# Shrinkage for a rare product when its lots are correlated

**What is being estimated.** A product has a fixed linewidth offset $\theta$, counted positive when the line is wider than target. Its $n$ measured lots, numbered in run order and corrected for the known effect of the recipe settings, give the readings

$$y_i=\theta+e_i,\qquad i=1,\dots,n.$$

Across the product family, $\theta$ is Gaussian with mean $\mu$ and variance $\tau^2$. The noise terms $e_i$ are jointly Gaussian and independent of $\theta$, each with mean zero and variance $\sigma^2$. The parameters $\mu$, $\tau$ and $\sigma$ are taken as known.

**What "best" means.** The criterion is mean squared error. Any estimate $a$ formed from the readings $y$ satisfies

$$E[(\theta-a)^2\mid y]=\operatorname{Var}(\theta\mid y)+\big(E[\theta\mid y]-a\big)^2, \tag{1}$$

so the best estimate is the posterior mean, and the error that remains is the posterior variance.

**Where independence enters.** Suppose also that the $e_i$ are mutually independent. The likelihood is then a product over lots, and Bayes' theorem gives

$$-2\ln p(\theta\mid y)=\frac{(\theta-\mu)^2}{\tau^2}+\sum_{i=1}^n\frac{(y_i-\theta)^2}{\sigma^2}+\text{const}.$$

A right side of the form $A\theta^2-2B\theta+\text{const}$ describes a Gaussian with mean $B/A$ and variance $1/A$. With $k=\sigma^2/\tau^2$, the coefficients are $A=(n+k)/\sigma^2$ and $B=(\sum_i y_i+k\mu)/\sigma^2$. In terms of the product's own average $\bar y$,

$$\hat\theta_0=\mu+w_0(\bar y-\mu),\qquad w_0=\frac{n}{n+k},\qquad V_0=\frac{\sigma^2}{n+k}=\frac{\tau^2\sigma^2}{n\tau^2+\sigma^2}. \tag{2}$$

The family mean thus counts as $k$ additional lots. Independence was used in writing the likelihood as a product, and it is the reason why each lot adds the same $1/\sigma^2$ to the precision $A$.

**A model without independence.** Let each lot inherit a fraction of the previous lot's disturbance:

$$e_i=\rho\,e_{i-1}+u_i,\qquad i=2,\dots,n.$$

Here $n\ge2$, and $\rho$ is known, with $|\rho|<1$. The $u_i$ are Gaussian with mean zero and variance $\sigma^2(1-\rho^2)$, independent of one another and of $e_1$. Every lot then keeps the variance $\sigma^2$, while $\operatorname{Cov}(e_i,e_j)=\sigma^2\rho^{|i-j|}$. The comparison with (2) therefore changes the correlation at a fixed noise level.

**The likelihood factorises in other variables.** The quantities $e_1,u_2,\dots,u_n$ are independent, and the transformation from the $e_i$ to them has unit Jacobian. The sum over lots in the log posterior is replaced by

$$\frac{(y_1-\theta)^2}{\sigma^2}+\sum_{i=2}^n\frac{\big[y_i-\rho y_{i-1}-(1-\rho)\theta\big]^2}{\sigma^2(1-\rho^2)}.$$

Collecting powers of $\theta$ gives $A=(n_e+k)/\sigma^2$ and $B=(\sum_i g_iy_i+k\mu)/\sigma^2$, where

$$g_1=g_n=\frac1{1+\rho},\qquad g_i=\frac{1-\rho}{1+\rho}\quad(1<i<n),$$

$$n_e=\sum_i g_i=n-\frac{2(n-1)\rho}{1+\rho}.$$

With the weighted average $\tilde y=\sum_i g_iy_i/n_e$, the posterior mean and variance are

$$\hat\theta=\mu+w(\tilde y-\mu),\qquad w=\frac{n_e}{n_e+k},\qquad V=\frac{\sigma^2}{n_e+k}. \tag{3}$$

The form of (2) survives, with an effective number of lots $n_e$ in place of $n$. For $\rho>0$, $n_e$ is below $n$, and an interior lot, which shares noise with two neighbours, counts for less than an end lot.

**The change in variance and weight.** Define

$$c=\frac{2(n-1)}{n+k},\qquad D=1+(1-c)\rho.$$

Since $0<c<2$, the factor $D$ is positive for every allowed $\rho$. The expression for $n_e$ gives $n_e+k=(n+k)D/(1+\rho)$, so that $V/V_0=(1+\rho)/D=1+c\rho/D$. The weight follows from $1-w=V/\tau^2$, which holds in both (2) and (3). Hence

$$V-V_0=V_0\,\frac{c\rho}{D},\qquad w-w_0=-(1-w_0)\,\frac{c\rho}{D}. \tag{4}$$

Positive correlation raises the posterior variance and moves weight from the product to its family.

**The change in the estimate.** Introduce the residuals $r_i=y_i-\hat\theta_0$. By (2) they obey $\sum_i r_i+k(\mu-\hat\theta_0)=0$. By (3),

$$(n_e+k)(\hat\theta-\hat\theta_0)=\sum_i g_ir_i+k(\mu-\hat\theta_0)=\sum_i(g_i-1)\,r_i.$$

Now $g_i-1$ equals $-\rho/(1+\rho)$ at the ends and twice that in the interior, so

$$\hat\theta-\hat\theta_0=-\frac{\rho S}{(n+k)D},\qquad S=r_1+r_n+2\sum_{1<i<n}r_i. \tag{5}$$

Unlike the changes in (4), this shift depends on the readings, and its direction is set by the sign of $\rho S$.

**The first correction.** Since $D=1+O(\rho)$, the terms of first order in $\rho$ are

$$\frac{\delta V}{V_0}=\frac{2(n-1)\rho}{n+k},\qquad \delta w=-\frac{2k(n-1)\rho}{(n+k)^2},\qquad \delta\hat\theta=-\frac{\rho S}{n+k}. \tag{6}$$

Each is $D$ times the corresponding full change in (4) or (5). The relative error made by stopping at first order is therefore $(1-c)\rho$ for all three.

**What it costs to keep the old formula.** A controller that applies (2) to correlated lots makes the error

$$\hat\theta_0-\theta=-(1-w_0)(\theta-\mu)+w_0\bar e,$$

where $\bar e$ is the average noise. The two terms are independent. There are $n-j$ pairs of lots at separation $j$, so

$$\operatorname{Var}\bar e=\frac{\sigma^2}{n^2}\Big[n+2\sum_{j=1}^{n-1}(n-j)\rho^j\Big].$$

The mean squared error, averaged over products and noise, is then

$$M=(1-w_0)^2\tau^2+w_0^2\operatorname{Var}\bar e=V_0\Big[1+\frac{2}{n+k}\sum_{j=1}^{n-1}(n-j)\rho^j\Big]. \tag{7}$$

The term $j=1$ contributes $V_0c\rho$, the same first-order increase as in $V$. Expanding (4) one order further and subtracting leaves

$$M-V=V_0\Big[c(1-c)+\frac{2(n-2)}{n+k}\Big]\rho^2+O(\rho^3).$$

This agrees with (1), whose average over the readings gives $M-V=E[(\hat\theta-\hat\theta_0)^2]$, the mean square of a first-order shift. Ignoring the correlation thus misstates the variance at first order in $\rho$, while the accuracy lost by using the wrong weights is of second order.

**The test reticle.** Take a model metal level with an assumed family mean $\mu$ = 0.5 nm, an assumed product spread $\tau$ = 1.0 nm, an assumed lot noise $\sigma$ = 1.5 nm and an assumed correlation $\rho$ = 0.3. The results below belong to this model. Three successive lots of a test reticle give the illustrative linewidth offsets 2.4, 3.1 and 2.0 nm, with average 2.50 nm.

Then $k$ = 2.25, $c$ = 0.762 and $S$ = 4.03 nm. The three lots count as $n_e$ = 2.08 independent ones, and their weighted average is $\tilde y$ = 2.43 nm.

| Quantity | Independent lots, (2) | With first correction, (6) | All orders in $\rho$, (3) |
|---|---|---|---|
| Weight of the reticle's own data | 0.571 | 0.473 | 0.480 |
| Estimated offset (nm) | 1.64 | 1.41 | 1.43 |
| Posterior variance (nm²) | 0.429 | 0.527 | 0.520 |

**How large the correction is.** The first correction raises the variance by 22.9%, against 21.3% to all orders. It lowers the estimated offset by 0.230 nm, against 0.215 nm. In both cases it overshoots the full change by 7.1%. The full shift of the estimate is 0.30 times the posterior standard deviation $\sqrt V$ = 0.721 nm.

**What reweighting recovers.** A controller that keeps (2) reports the variance 0.429 nm², while (7) gives its actual mean squared error as 0.541 nm². Changing to (3) lowers this to 0.520 nm², which removes 19% of the excess $M-V_0$. The larger part of the excess remains, and by (1) no other estimate from these three readings removes it.

The actual error $M$ of the old formula is compared below with the posterior variance $V$, to first order and to all orders, as $\rho$ varies at fixed $n$ = 3, $\tau$ = 1.0 nm and $\sigma$ = 1.5 nm. All three curves leave the reported value $V_0$ with the same slope, so at weak correlation nearly all of the excess $M-V_0$ is unavoidable. The gap between $M$ and the full $V$, which is what reweighting recovers, opens only as $\rho^2$ and is still small at the reticle's $\rho$ = 0.3.

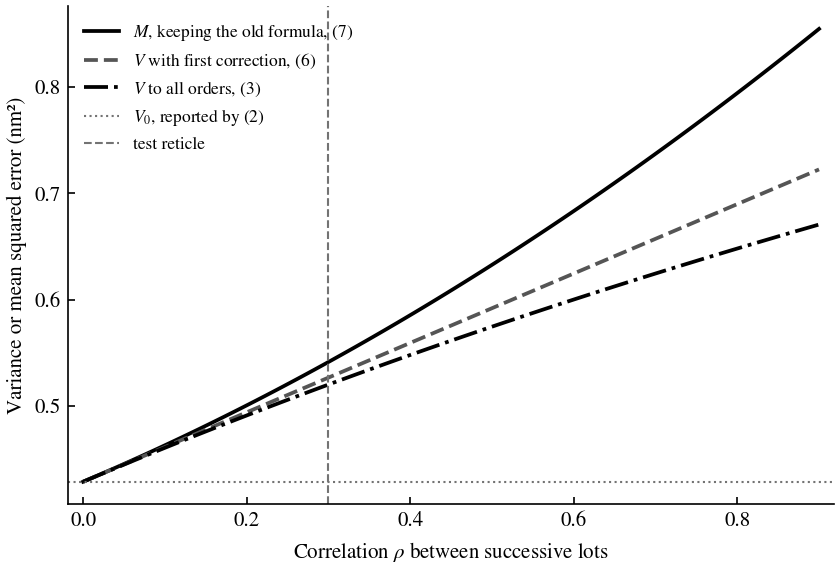

**What happens to the error bar.** The error $\hat\theta_0-\theta$ is Gaussian with mean zero and variance $M$. Over products and noise, the interval $\hat\theta_0\pm2\sqrt{V_0}$ therefore contains the true offset with probability $\operatorname{erf}\sqrt{2V_0/M}$. For the reticle's parameters this is 92.5%, where independent lots would give 95.4%. The interval $\hat\theta\pm2\sqrt V$ restores the latter value.

**Spacing the lots.** Suppose that the noise recursion advances with every run of the tool, whichever product is run, and that the reticle's three readings remain the data. Lots placed $m$ runs apart then have the neighbour correlation $\rho^m$, and (3) to (7) hold with $\rho^m$ in place of $\rho$. For $m$ = 3, the excess of $V$ over $V_0$ falls from 21.3% to 2.0% with the same number of measured lots.